# How many electrons can fill the bands? Free space-group actions and Kramers pairs

**Goal.** Suppose a crystal has time-reversal symmetry and spin-orbit coupling, and its space group contains a subgroup $\Gamma$ that includes every lattice translation and in which no element except the identity leaves a point fixed. You will show that an isolated set of $\nu$ bands obeys

$$\nu\in 2\,|\Gamma/T|\,\mathbb Z ,$$

where $T$ is the translation group of the primitive lattice. Cover the text below each "Predict" and answer before you read on.

## 1. Premises and conventions

- An element $g=\{R|\tau\}$ acts as $x\mapsto Rx+\tau$. The finite group $P=\Gamma/T$ is the group of the matrices $R$, and $|P|$ is its order.
- $L^*$ is the reciprocal lattice: $G\cdot t\in 2\pi\mathbb Z$ for all $G\in L^*$ and $t\in T$.
- Electrons are independent, with spin 1/2. The Hamiltonian commutes with $\Gamma$ and with time reversal $\theta=-i\sigma_yK$, where $K$ is complex conjugation, so $\theta^2=-1$.
- At every $k$ the $\nu$ bands are separated by gaps from all other bands. Their projector is then continuous in $k$. Bands are counted with spin, so each filled band holds one electron per primitive cell and $\nu$ is also the filling.

## 2. Choose the signs of the spin rotations

A rotation has two spin matrices, $\pm u$. Inversion acts on spin as the identity, so $R$ acts on spin through the proper rotation $\det(R)R$. We want one matrix $s(g)\in SU(2)$ for each $g$ such that $s(g)s(g')=s(gg')$.

**Predict.** For a twofold screw with $g^2=t_c$, the translation by $c$, which sign must $s(t_c)$ have?

The spin matrix is $s(g)=-i\sigma_z$, whose square is $-1$. Hence $s(t_c)=-1$. A translation may carry a sign, and this freedom makes the choice possible. Four cases in full:

| $\Gamma$ | spin matrices | signs of the translations |
|---|---|---|
| $P2_1$ | $s(g)=-i\sigma_z$ | $s(t_c)=-1$, in-plane $+1$ |
| $Pc$, mirror normal $n$ | $s(g)=-i\,n\cdot\sigma$ | $s(t_c)=-1$, other basis vectors $+1$ |
| $P3_1$ | $s(g)=-e^{-i\pi\sigma_z/3}$ | all $+1$ |
| $P2_12_12_1$ | $s(g_x)=-i\sigma_x,\ s(g_y)=-i\sigma_y,\ s(g_z)=+i\sigma_z$ | $-1$ for each basis vector |

In the first three rows one element $g$ generates $\Gamma$ together with $T$. The relation $g^n=t_c$ holds for the matrices, with $n=2,2,3$, and conjugation by $g$ preserves the listed signs.

In the last row, in units of the cell edges,

$$g_x=\{C_{2x}|\tfrac12,\tfrac12,0\},\quad g_y=\{C_{2y}|0,\tfrac12,\tfrac12\},\quad g_z=\{C_{2z}|\tfrac12,0,\tfrac12\}.$$

Composition gives $g_x^2=t_x$, $g_y^2=t_y$, $g_z^2=t_z$ and $g_xg_y=t_z^{-1}g_z$. The spin matrices obey the same relations; for the last one, $(-i\sigma_x)(-i\sigma_y)=-i\sigma_z=(-1)(+i\sigma_z)$.

For a general $\Gamma$, the free action makes $\mathbb R^3/\Gamma$ a closed three-dimensional manifold. The obstruction to lifting $\det(R)R$ from $SO(3)$ to $SU(2)$ is the class $w_2+w_1^2$ of its tangent bundle. By Wu's formula this is the Wu class $v_2$, which vanishes on a closed three-manifold. So $s$ exists for every $\Gamma$ considered here.

Define the operators

$$(\hat g\psi)(x)=s(g)\,\psi(g^{-1}x).$$

They multiply like the elements of $\Gamma$, and they commute with $\theta$, because $\sigma_y u^*\sigma_y=u$ for every $u\in SU(2)$.

## 3. Find the right point in the Brillouin zone

On Bloch states of wave vector $k$, a translation acts as $\hat t=s(t)e^{-ik\cdot t}$.

**Predict.** At which $k$ do all translations act as the identity?

Since $s$ restricted to $T$ is a homomorphism into $\{+1,-1\}$, there is a $k_0$ with $e^{-ik_0\cdot t}=s(t)$ for all $t$. At this point $\hat t=1$. Three properties follow.

1. Because $s(t)^2=1$, we have $2k_0\in L^*$. Thus $-k_0$ and $k_0$ are equivalent, and $\theta$ maps the Bloch space at $k_0$ to itself.
2. Because $s(gtg^{-1})=s(t)$, the vectors $Rk_0$ and $k_0$ are equivalent. Every $\hat g$ therefore maps this space to itself.
3. Because $\hat t=1$, the operators $\hat g$ form an ordinary representation of the finite group $P$ on the $\nu$ states at $k_0$.

Let $\chi(g)$ be the trace of $\hat g$ on these $\nu$ states.

## 4. Follow a symmetry eigenvalue across the zone

Take $g=\{R|\tau\}$ with $R\neq1$, and a reciprocal vector $G\in L^*$ with $RG=G$. Consider the path

$$k(\lambda)=k_0+\lambda G,\qquad 0\le\lambda\le1 .$$

Along it $Rk(\lambda)$ stays equivalent to $k(\lambda)$, so $\hat g$ acts within the $\nu$ states at each $\lambda$.

**Predict.** How does an eigenvalue of $\hat g$ change with $\lambda$?

Let $n$ be the order of $R$. Then $g^n$ is the translation by $t_g=\sum_{j=0}^{n-1}R^j\tau$. Since $G$ is invariant under $R$, $G\cdot t_g=n\,G\cdot\tau$. Therefore

$$\hat g^{\,n}=s(t_g)e^{-ik_0\cdot t_g}e^{-i\lambda G\cdot t_g}=e^{-in\lambda G\cdot\tau}.$$

Each eigenvalue has the form $\omega\,e^{-i\lambda G\cdot\tau}$ with $\omega^n=1$. The multiplicity of each $\omega$ is an integer and, by continuity of the band projector, depends continuously on $\lambda$. It is constant. Summing the eigenvalues,

$$\chi_{\lambda}(g)=e^{-i\lambda G\cdot\tau}\chi_0(g).$$

At $\lambda=1$ the wave vector is equivalent to $k_0$, so the space and the operator are those of $\lambda=0$. This gives

$$\bigl(1-e^{-iG\cdot\tau}\bigr)\chi(g)=0 .$$

If some invariant $G$ has $G\cdot\tau\notin2\pi\mathbb Z$, then $\chi(g)=0$.

## 5. Freedom from fixed points supplies that $G$

**Predict.** What would happen if every invariant $G$ had $G\cdot\tau\in2\pi\mathbb Z$?

A fixed point would appear. To see this, let $F$ be the space of vectors fixed by $R$, and $r$ its dimension.

- In a lattice basis $R$ has integer entries, so $F$ is spanned by vectors of $L^*$. A basis $G_1,\dots,G_r$ of the lattice $L^*\cap F$ can be extended to a basis $G_1,G_2,G_3$ of $L^*$, because $L^*\cap F$ contains every vector of $L^*$ that lies in $F$.
- Let $a_1,a_2,a_3$ be the dual basis of the direct lattice, $G_i\cdot a_j=2\pi\delta_{ij}$.
- Suppose $G_i\cdot\tau=2\pi m_i$ with integer $m_i$ for all $i\le r$. Set $t=\sum_{i\le r}m_ia_i$, with $t=0$ if $r=0$. Then $G_i\cdot(\tau-t)=0$ for $i\le r$, so $\tau-t$ is orthogonal to $F$.
- Since $R$ is orthogonal, the complement of $F$ is the image of $1-R$. Hence $\tau-t=(1-R)x_0$ for some $x_0$, or $x_0=Rx_0+\tau-t$.

The element $\{R|\tau-t\}$ belongs to $\Gamma$, differs from the identity and fixes $x_0$. This contradicts the premise. So the required $G$ exists, and

$$\chi(g)=0\quad\text{for every } g\in\Gamma \text{ with } R\neq1 .$$

## 6. Count invariant states, then use Kramers' theorem

Let $W$ be the space of those among the $\nu$ states at $k_0$ that satisfy $\hat g\psi=\psi$ for all $g\in\Gamma$.

**Predict.** What is the dimension of $W$?

It is the multiplicity of the trivial representation of $P$. In the character sum the identity alone contributes:

$$\dim W=\frac1{|P|}\sum_{g\in P}\chi(g)=\frac{\nu}{|P|}.$$

Because $\theta$ commutes with every $\hat g$ and preserves the band set at $k_0$, it maps $W$ to itself. An antiunitary operator with $\theta^2=-1$ pairs each state with an orthogonal partner, so $\dim W$ is even. Hence

$$\boxed{\;\nu=2\,|\Gamma/T|\,m,\qquad m=0,1,2,\dots\;}$$

| $\Gamma$ | $\lvert\Gamma/T\rvert$ | allowed fillings |
|---|---|---|
| $P2_1$ or $Pc$ | 2 | multiples of 4 |
| $P3_1$ | 3 | multiples of 6 |
| $P2_12_12_1$ | 4 | multiples of 8 |

All these groups meet the premise: each element with $R\ne1$ shifts points along its axis, or along its glide direction, by a nonzero amount. If the crystal's full space group is larger than $\Gamma$, the condition still holds, since the Hamiltonian commutes with $\Gamma$.

**Predict.** Can the smallest nonzero filling be reached with symmetry $\Gamma$?

Yes. Put one Kramers pair of localised orbitals at a point and at all its images under $\Gamma$. The free action gives $|P|$ distinct sites per cell. With a common site energy, no hopping and all other levels higher, the filled set has $\nu=2|P|$.

## 7. Numerical illustration: a threefold helix with the electron count of trigonal Te and Se

Take a model crystal of the trigonal Te and Se kind with 18 valence electrons per primitive cell. Assume 3 atoms per cell, arranged on a helix and permuted by a $3_1$ screw along $c$, and 4 real orbitals per atom. With spin this makes 24 bands. The helices are uncoupled, so energies depend on $\varphi=k_zc$.

**Predict.** At which partial fillings can this band set have a gap?

The condition permits 6, 12 and 18 electrons per cell. The count 18 is permitted, with $m=$ 3. If each atom supplied 5 electrons instead, the filling would be 15, and division by 6 would give 2.5: no band insulator with these symmetries.

Now test the count of invariant states on a Hamiltonian. Let $S$ move each site to the next one, with $S^3=e^{-i\varphi}$. Let $N$ be diagonal in the sites $j=0,1,2$, with entries $n_j\cdot\sigma$ and $n_j=(\cos\tfrac{2\pi j}3,\sin\tfrac{2\pi j}3,0)$. Orbitals 1 to 3 have energy $-\Delta$ and orbital 4 has energy $+\Delta$. The coupling from orbital 4 to the other three is

$$B=\begin{pmatrix}t(S+S^\dagger)\\-i\lambda N\\0\end{pmatrix},\qquad H=\begin{pmatrix}-\Delta&B\\B^\dagger&\Delta\end{pmatrix}.$$

The screw $\hat g=S\otimes s(g)$ turns $n_j$ into $n_{j+1}$ and commutes with $H$. Under $\theta$ both $i$ and $\sigma$ change sign and $\varphi\to-\varphi$, so $H$ is time-reversal symmetric.

The off-diagonal blocks of $H^2$ cancel. With $N^2=1$ and $S=e^{-iq}$, where $3q=\varphi$ modulo $2\pi$, the lower block gives

$$E_\pm=\pm\sqrt{\Delta^2+\lambda^2+4t^2\cos^2q}.$$

For $\lambda\neq0$ there are 6 states with $E_+$, 6 with $E_-$, and the remaining 12 states have $B^\dagger\psi=0$ and energy $-\Delta$. Thus 18 states lie below the gap at every $\varphi$. Its smallest value, reached at $\cos q=0$, is

$$E_g=\Delta+\sqrt{\Delta^2+\lambda^2}.$$

For assumed energies $\Delta=$ 1 eV, $t=$ 0.3 eV and $\lambda=$ 0.2 eV, $E_g=$ 2.02 eV.

The filled bands, $E_-$ and the flat level $-\Delta$, are compared with the empty bands $E_+$ across the zone, with $\Delta=$ 1 eV, $t=$ 0.3 eV and $\lambda=$ 0.2 eV held fixed. The two sets stay apart at every $\varphi$. The flat level is the upper edge of the filled set, and the empty bands come closest to it at $\varphi=\pm\pi/2$, where one branch has $\cos q=0$.

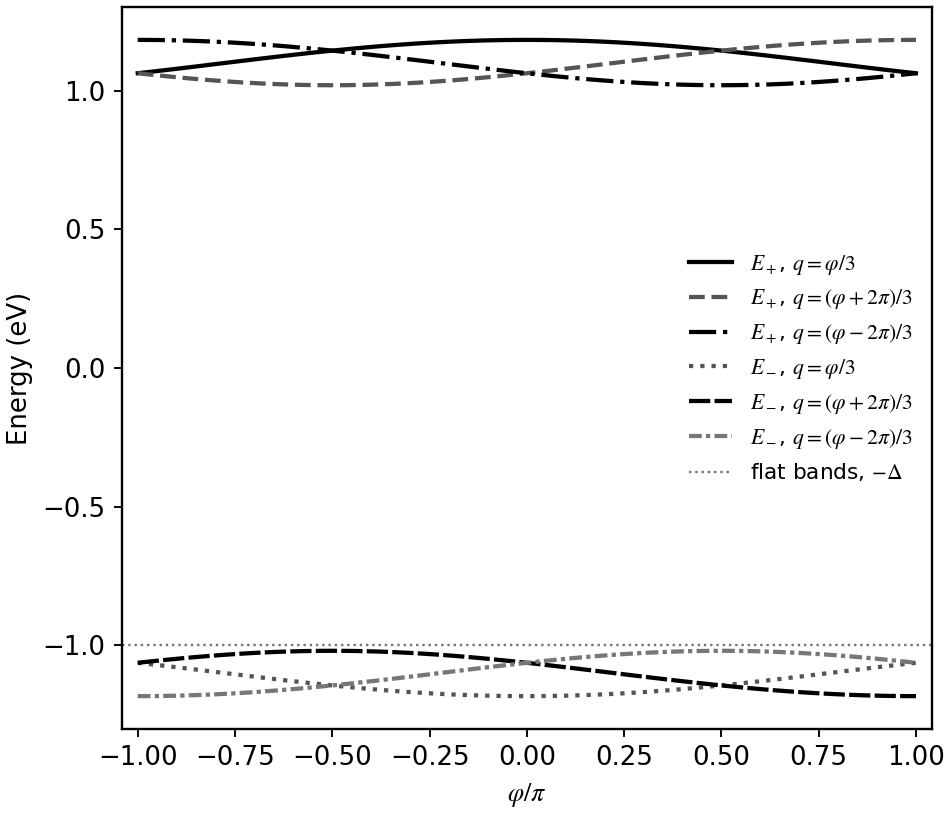

For $P3_1$ the sign choice gave $k_0=0$. The eigenvalues of $s(g)$ are $e^{\pm2\pi i/3}$, so $\hat g=1$ requires $\cos q=-\tfrac12$ in the $E_\pm$ states. The invariant states at $k_0$ are therefore:

| energy | value (eV) | number of states |
|---|---|---|
| $-\sqrt{\Delta^2+\lambda^2+t^2}$ | −1.06 | 2 |
| $-\Delta$ | −1 | 4 |
| $+\sqrt{\Delta^2+\lambda^2+t^2}$ | 1.06 | 2 |

Below the gap there are 6 invariant states, which is $\nu/|P|$, and they form 3 Kramers pairs. The model insulator with 18 electrons per cell satisfies the filling condition with $m=$ 3.